\section*{How interacting magnons soften a ferromagnet}

In a Heisenberg ferromagnet each thermally excited magnon lowers the energy of the others. This guide derives that lowering, which grows as $T^{5/2}$, and the $T^4$ term it produces in the magnetisation. At each \textbf{Predict} prompt, write down your own answer before reading on.

\subsection*{1. Premises and conventions}

Spins of length $S$, measured in units of $\hbar$, sit on a simple cubic (sc), body-centred cubic (bcc) or face-centred cubic (fcc) lattice. The cube edge is $a$ and the cube holds $\nu=1,2,4$ sites respectively. Each site has $z=6,8,12$ nearest neighbours at distance $b$. The Hamiltonian counts every nearest-neighbour bond once:
\begin{equation}
H=-J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j ,\qquad J>0 .
\label{H}
\end{equation}
The applied field tends to zero after selecting the $+z$ direction for the magnetisation, and the number of sites $N$ tends to infinity. Three further premises define the calculation:
\begin{enumerate}
\item The spins are written in bosons, and the restriction to at most $2S$ bosons per site is dropped.
\item The four-boson term is treated by Hartree--Fock decoupling, in a state that has the lattice symmetry and no averages of the type $\langle aa\rangle$.
\item The temperature is low, so results are expanded in powers of $T$.
\end{enumerate}

\subsection*{2. From spins to bosons}

Let $a_i$ be boson operators with $[a_i,a_j^\dagger]=\delta_{ij}$ and $n_i=a_i^\dagger a_i$. The Dyson--Maleev representation is
\begin{equation}
S_i^z=S-n_i,\quad S_i^-=\sqrt{2S}\,a_i^\dagger,\quad
S_i^+=\sqrt{2S}\left(a_i-\frac{a_i^\dagger a_ia_i}{2S}\right).
\label{DM}
\end{equation}
To check it, use $[a^\dagger aa,a^\dagger]=2a^\dagger a$, which gives
\begin{equation}
[S^+,S^-]=2S-2a^\dagger a=2S^z .
\end{equation}
Since $S^+$ removes one boson and $S^-$ adds one, $[S^z,S^\pm]=\pm S^\pm$ also holds. The spin length is correct too:
\begin{equation}
(S^z)^2+S^z+S^-S^+=(S-n)^2+(S-n)+2Sn-n(n-1)=S(S+1).
\end{equation}

\textbf{Predict.} If all spins are rotated together, the energy does not change. Should the boson Hamiltonian contain the bare amplitudes $a_i$ and $a_j$ of a bond, or their difference?

Insert \eqref{DM} into one bond. The longitudinal part is
\begin{equation}
S_i^zS_j^z=S^2-S(n_i+n_j)+a_i^\dagger a_j^\dagger a_ia_j ,
\end{equation}
and the transverse part is
\begin{equation}
\tfrac12(S_i^+S_j^-+S_i^-S_j^+)=S(a_j^\dagger a_i+a_i^\dagger a_j)
-\tfrac12a_i^\dagger a_j^\dagger(a_i^2+a_j^2).
\end{equation}
Their sum collects into squares:
\begin{equation}
\mathbf S_i\cdot\mathbf S_j=S^2-S(a_i^\dagger-a_j^\dagger)(a_i-a_j)
-\tfrac12a_i^\dagger a_j^\dagger(a_i-a_j)^2 .
\label{bond}
\end{equation}
The difference appears in both boson terms. With $E_0=-JS^2Nz/2$, the Hamiltonian is
\begin{equation}
H=E_0+JS\sum_{\langle ij\rangle}(a_i^\dagger-a_j^\dagger)(a_i-a_j)
+\frac J2\sum_{\langle ij\rangle}a_i^\dagger a_j^\dagger(a_i-a_j)^2 .
\label{Hb}
\end{equation}
No term beyond fourth order has been discarded, because the representation produces none.

\subsection*{3. Free magnons}

Let $\boldsymbol\delta$ run over the $z$ neighbour vectors. Fourier transformation of the quadratic term gives
\begin{equation}
\sum_{\langle ij\rangle}(a_i^\dagger-a_j^\dagger)(a_i-a_j)
=\sum_{\mathbf k}u_{\mathbf k}\,a_{\mathbf k}^\dagger a_{\mathbf k},\qquad
u_{\mathbf k}=\sum_{\boldsymbol\delta}(1-\cos\mathbf k\cdot\boldsymbol\delta).
\label{u}
\end{equation}
With $\gamma_{\mathbf k}=z^{-1}\sum_{\boldsymbol\delta}\cos\mathbf k\cdot\boldsymbol\delta$, this is $u_{\mathbf k}=z(1-\gamma_{\mathbf k})$. The free magnon energy is therefore
\begin{equation}
E_{\mathbf k}=JS\,u_{\mathbf k}=JSz(1-\gamma_{\mathbf k}).
\end{equation}
Cubic symmetry gives $\sum_{\boldsymbol\delta}(\mathbf k\cdot\boldsymbol\delta)^2=zb^2k^2/3$. The three lattices have $b^2=a^2$, $3a^2/4$ and $a^2/2$, so $zb^2=6a^2$ in each case. At small $k$,
\begin{equation}
E_{\mathbf k}\simeq D_0k^2,\qquad D_0=JSa^2 .
\label{D0}
\end{equation}

\subsection*{4. Decoupling the interaction}

For a nearest-neighbour bond define $G_0=\langle a_i^\dagger a_i\rangle$ and $G_1=\langle a_i^\dagger a_j\rangle$. Lattice symmetry makes $G_1$ real and equal on all bonds. Write $d=a_i-a_j$ and
\begin{equation}
\varepsilon=G_0-G_1=\frac1N\sum_{\mathbf q}(1-\gamma_{\mathbf q})\,n_{\mathbf q},
\qquad n_{\mathbf q}=\langle a_{\mathbf q}^\dagger a_{\mathbf q}\rangle .
\label{eps}
\end{equation}
Then $\langle a_i^\dagger d\rangle=\varepsilon$ and $\langle a_j^\dagger d\rangle=-\varepsilon$.

\textbf{Predict.} The quartic term contains two factors $d$. How many ways are there to pair $a_i^\dagger$ with one of them, and will the resulting correction raise or lower the magnon energy?

There are two ways, and likewise two for $a_j^\dagger$. Hartree--Fock decoupling keeps each pair average times the remaining pair and subtracts the constant that would otherwise be counted twice:
\begin{align}
a_i^\dagger a_j^\dagger d^2
&\to2\langle a_i^\dagger d\rangle a_j^\dagger d+2\langle a_j^\dagger d\rangle a_i^\dagger d
-2\langle a_i^\dagger d\rangle\langle a_j^\dagger d\rangle\notag\\
&=-2\varepsilon(a_i^\dagger-a_j^\dagger)(a_i-a_j)+2\varepsilon^2 .
\label{HF}
\end{align}
The operator on the right is the same one that appears in the free part of \eqref{Hb}. Multiplication by $J/2$ therefore replaces $S$ by $S-\varepsilon$ in the free term:
\begin{equation}
H_{\rm HF}=\text{const}+J(S-\varepsilon)\sum_{\mathbf k}u_{\mathbf k}a_{\mathbf k}^\dagger a_{\mathbf k}.
\end{equation}
The renormalised energy follows at once:
\begin{equation}
E_{\mathbf k}(T)=E_{\mathbf k}\left[1-\frac1{NS}\sum_{\mathbf q}(1-\gamma_{\mathbf q})n_{\mathbf q}\right].
\label{ren}
\end{equation}
Since $1-\gamma_{\mathbf q}\ge0$, thermal magnons lower the energy. The factor in brackets does not depend on $\mathbf k$, so the whole band shrinks by one ratio, and
\begin{equation}
\frac{D(T)}{D_0}=1-\frac{\varepsilon(T)}S .
\label{ratio}
\end{equation}

\subsection*{5. Two sums from one function}

The occupation is the Bose function of $E_{\mathbf q}(T)$. To lowest order in the interaction, $\varepsilon$ may be computed with the free energies. Define
\begin{equation}
\tau=\frac{k_BT}{JS},\qquad \theta=\frac{\tau}{4\pi}=\frac{k_BT}{4\pi JS},
\qquad P(t)=\frac1N\sum_{\mathbf k}e^{-tu_{\mathbf k}} .
\end{equation}
The expansion $1/(e^x-1)=\sum_{m\ge1}e^{-mx}$ turns the boson density and the bond quantity into
\begin{equation}
f(\tau)=\frac1N\sum_{\mathbf k}\frac1{e^{u_{\mathbf k}/\tau}-1}=\sum_{m=1}^{\infty}P(m/\tau),
\qquad
g(\tau)=-\frac1z\sum_{m=1}^{\infty}P'(m/\tau),
\label{fg}
\end{equation}
where $g$ is $\varepsilon$ evaluated with free energies. The derivative supplies the factor $u_{\mathbf k}=z(1-\gamma_{\mathbf k})$.

\textbf{Predict.} At low $T$ every argument $m/\tau$ is large. Which part of the Brillouin zone then determines $P$?

The function $u_{\mathbf k}$ vanishes in the zone at $\mathbf k=0$ alone, because the neighbour vectors generate the lattice. Laplace's method therefore needs the expansion about that point. Write $u_{\mathbf k}=(ka)^2-Q_{\mathbf k}+\dots$ with $Q_{\mathbf k}=\sum_{\boldsymbol\delta}(\mathbf k\cdot\boldsymbol\delta)^4/4!$. The directional average of the fourth power of a cosine is $1/5$, so
\begin{equation}
\overline{Q_{\mathbf k}}=\frac{zb^4k^4}{5\cdot4!}=\frac{3}{10z}(ka)^4 ,
\end{equation}
where $zb^2=6a^2$ was used again. The volume per site is $a^3/\nu$, so the Gaussian integral is
\begin{equation}
\frac{a^3}{\nu(2\pi)^3}\int d^3k\,e^{-t(ka)^2}=\frac1{\nu(4\pi t)^{3/2}} .
\end{equation}
With the same Gaussian weight, $(ka)^4$ has the mean $15/(4t^2)$. To first order in $Q_{\mathbf k}$ this gives
\begin{equation}
P(t)=\frac1{\nu(4\pi t)^{3/2}}\left[1+\frac9{8zt}+O(t^{-2})\right].
\label{P}
\end{equation}

\subsection*{6. The stiffness}

Differentiating the leading term of \eqref{P} gives
\begin{equation}
-P'(t)\simeq\frac3{2\nu(4\pi)^{3/2}}\,t^{-5/2}.
\end{equation}
Set $t=m/\tau$, sum over $m$ with $\sum_m m^{-5/2}=\zeta(5/2)$, and use $\tau=4\pi\theta$:
\begin{equation}
\varepsilon\simeq\frac{3}{2\nu z}\,\frac{\zeta(5/2)\,\tau^{5/2}}{(4\pi)^{3/2}}
=\frac{6\pi}{\nu z}\,\zeta(5/2)\,\theta^{5/2}.
\label{epsT}
\end{equation}

\textbf{Predict.} What does the prefactor $6\pi/(\nu z)$ become for sc and for fcc?

For sc, $\nu z=6$, and \eqref{ratio} becomes
\begin{equation}
\boxed{\frac{D(T)}{D_0}=1-\frac{\pi\zeta(5/2)}S\left(\frac{k_BT}{4\pi JS}\right)^{5/2}}
\qquad(\text{sc}).
\label{sc}
\end{equation}
For fcc, $\nu z=48$, so $\pi$ is replaced by $\pi/8$. These are the leading terms at low $T$.

The exponent has a direct reading. The density of thermal magnons scales as $T^{3/2}$, and each carries the weight $1-\gamma_{\mathbf q}\propto q^2$, which scales as $T$.

\subsection*{7. The magnetisation}

The mean spin is $\langle S^z\rangle=S-G_0$. Because the interaction multiplies every magnon energy by $1-\varepsilon/S$, the interacting gas at $\tau$ has the occupations of a free gas at a higher scaled temperature:
\begin{equation}
\langle S^z\rangle=S-f\!\left(\frac{\tau}{1-\varepsilon/S}\right).
\label{scaled}
\end{equation}

\textbf{Predict.} The leading term of $f$ is proportional to $\tau^{3/2}$ and that of $\varepsilon$ to $\tau^{5/2}$. What is the first power of $T$ contributed by the interaction?

Expand \eqref{scaled} to first order in $\varepsilon$:
\begin{equation}
\langle S^z\rangle=S-f(\tau)-\frac{\varepsilon}{S}\,\tau f'(\tau)+\dots
\label{exp}
\end{equation}
From \eqref{fg} and \eqref{P}, the free part is
\begin{equation}
f(\tau)=\frac{\zeta(3/2)}\nu\,\theta^{3/2}
+\frac{9\pi}{2\nu z}\,\zeta(5/2)\,\theta^{5/2}+O(\theta^{7/2}).
\label{free}
\end{equation}
The second term comes from the curvature of the free band, so it is present without any interaction. Since $u_{\mathbf k}$ is even in $\mathbf k$, successive terms of $P$ differ by a factor $1/t$, and the free series contains the powers $3/2,5/2,7/2,\dots$, with no integer power.

For the interaction term, the leading part of $\tau f'$ is $\tfrac32\zeta(3/2)\theta^{3/2}/\nu$. Multiplication by \eqref{epsT} and $1/S$ gives
\begin{equation}
\boxed{\langle S^z\rangle_{\rm int}=-\frac{9\pi}{\nu^2zS}\,\zeta(3/2)\,\zeta(5/2)\,\theta^4}
\label{T4}
\end{equation}
The coefficient $9\pi/(\nu^2z)$ equals $3\pi/2$ for sc and $3\pi/64$ for fcc. Corrections to the factors $\varepsilon$ and $\tau f'$ add at least one more power of $T$. The first interaction term is thus of order $T^4$.

\textbf{Predict.} The mean interaction energy of a bond contains $G_0^2$, which scales as $T^3$. Why does no $T^3$ term survive in the magnetisation?

Take the averages of the pieces of the quartic term separately. Pairing gives $\langle a_i^\dagger a_j^\dagger a_i^2\rangle=2G_0G_1$, the same value with $a_j^2$, and $\langle a_i^\dagger a_j^\dagger a_ia_j\rangle=G_0^2+G_1^2$. Hence
\begin{equation}
\langle a_i^\dagger a_j^\dagger(a_i-a_j)^2\rangle
=4G_0G_1-2(G_0^2+G_1^2)=-2(G_0-G_1)^2=-2\varepsilon^2 .
\end{equation}
Both $G_0$ and $G_1$ start at $T^{3/2}$ with equal coefficients, and the combination leaves their difference, of order $T^{5/2}$. If the relative softening were proportional to $G_0$ instead of $\varepsilon$, then \eqref{exp} would contain $T^{3/2}\cdot T^{3/2}=T^3$. The longitudinal and transverse parts of the exchange cancel that term.

\subsection*{8. Illustration: the NMR frequency of EuS}

EuS has the rock-salt structure, whose europium sites form an fcc lattice, so $\nu=4$ and $z=12$. The compiled lattice constant is 5.97 \AA\ (Sci.\ Rep.) and the compiled Curie temperature is 16.6 K (arXiv:1003.2039). We describe the solid by a model with assumed spin $S=7/2$ and assumed nearest-neighbour exchange alone. The nuclear resonance frequency is assumed proportional to $\langle S^z\rangle$.

The exchange constant is fixed by a further assumption: the mean-field Curie temperature of the model equals the compiled one. In mean-field theory a spin has the energy $-hS^z$ with $h=zJ\langle S^z\rangle$. To first order in $h$, the response is $\langle S^z\rangle=hS(S+1)/(3k_BT)$, because $(S^z)^2$ has the mean $S(S+1)/3$ over the $2S+1$ levels. A nonzero solution appears at $T_C$ when
\begin{equation}
k_BT_C=\frac{zJS(S+1)}3,\qquad J=\frac{3k_BT_C}{zS(S+1)} .
\end{equation}
This gives $J=$ 0.0227 meV and, by \eqref{D0}, $D_0=$ 2.83 meV\,\AA$^2$.

At $T=$ 1 K the expansion variable is $\theta=$ 0.0863. Equation \eqref{epsT} gives $\varepsilon/S=$ 0.0329 percent, so the model stiffness ratio is $D(T)/D_0=$ 0.99967.

\textbf{Predict.} Order the contributions of $T^{3/2}$, $T^{5/2}$ and $T^4$ to the fall of the NMR frequency at this temperature.

Dividing the terms of \eqref{free} and \eqref{T4} by $S$ gives the fractional reductions of the frequency, in parts per million of its zero-temperature value:
\begin{center}
\begin{tabular}{lr}
free magnons, $T^{3/2}$ & 4729.8\\
free magnons, band curvature, $T^{5/2}$ & 246.9\\
interaction, $T^4$ & 2.34
\end{tabular}
\end{center}
The contributions decrease in that order. They are separate terms and not the total shift, since the free series also contains $T^{7/2}$, which has not been evaluated here. To isolate the interaction in a frequency reading of this model, one must subtract the complete free sum $f(\tau)$. The leading remainder is the $T^4$ term, 2.34 parts per million at 1 K.

Dividing the terms of \eqref{free} and \eqref{T4} by $S$ gives three separate power laws for the fractional reduction of the NMR frequency, plotted here in parts per million (ppm) against temperature for the fcc model with $S=7/2$ and $J=$ 0.0227 meV. On logarithmic axes each contribution is a straight line whose slope is its power of $T$. The interaction line is the lowest and steepest, so on cooling it falls away faster than both free-magnon terms.

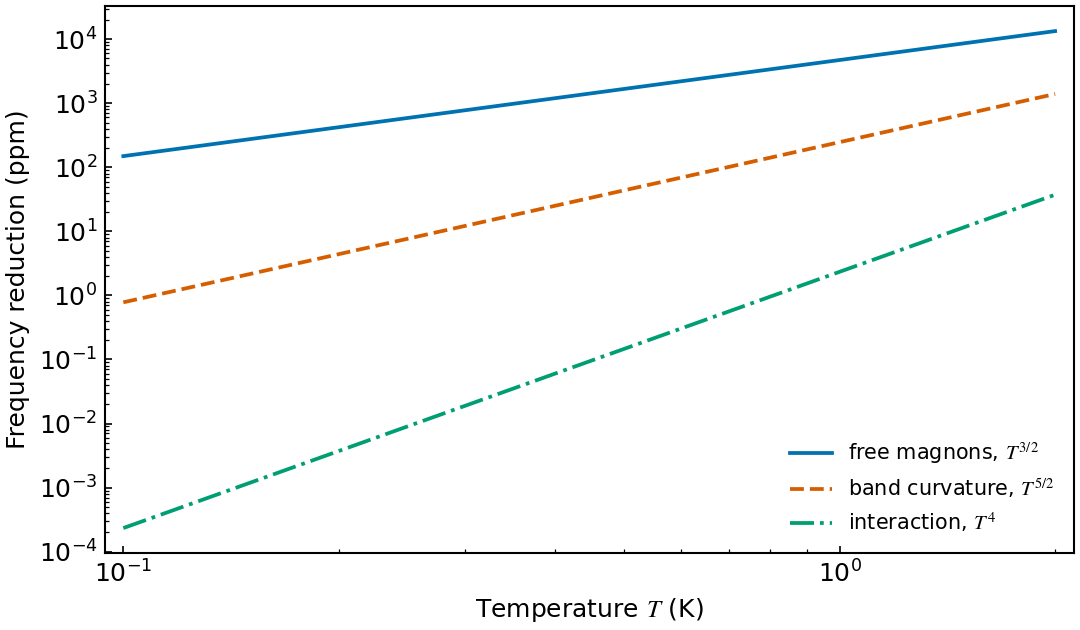

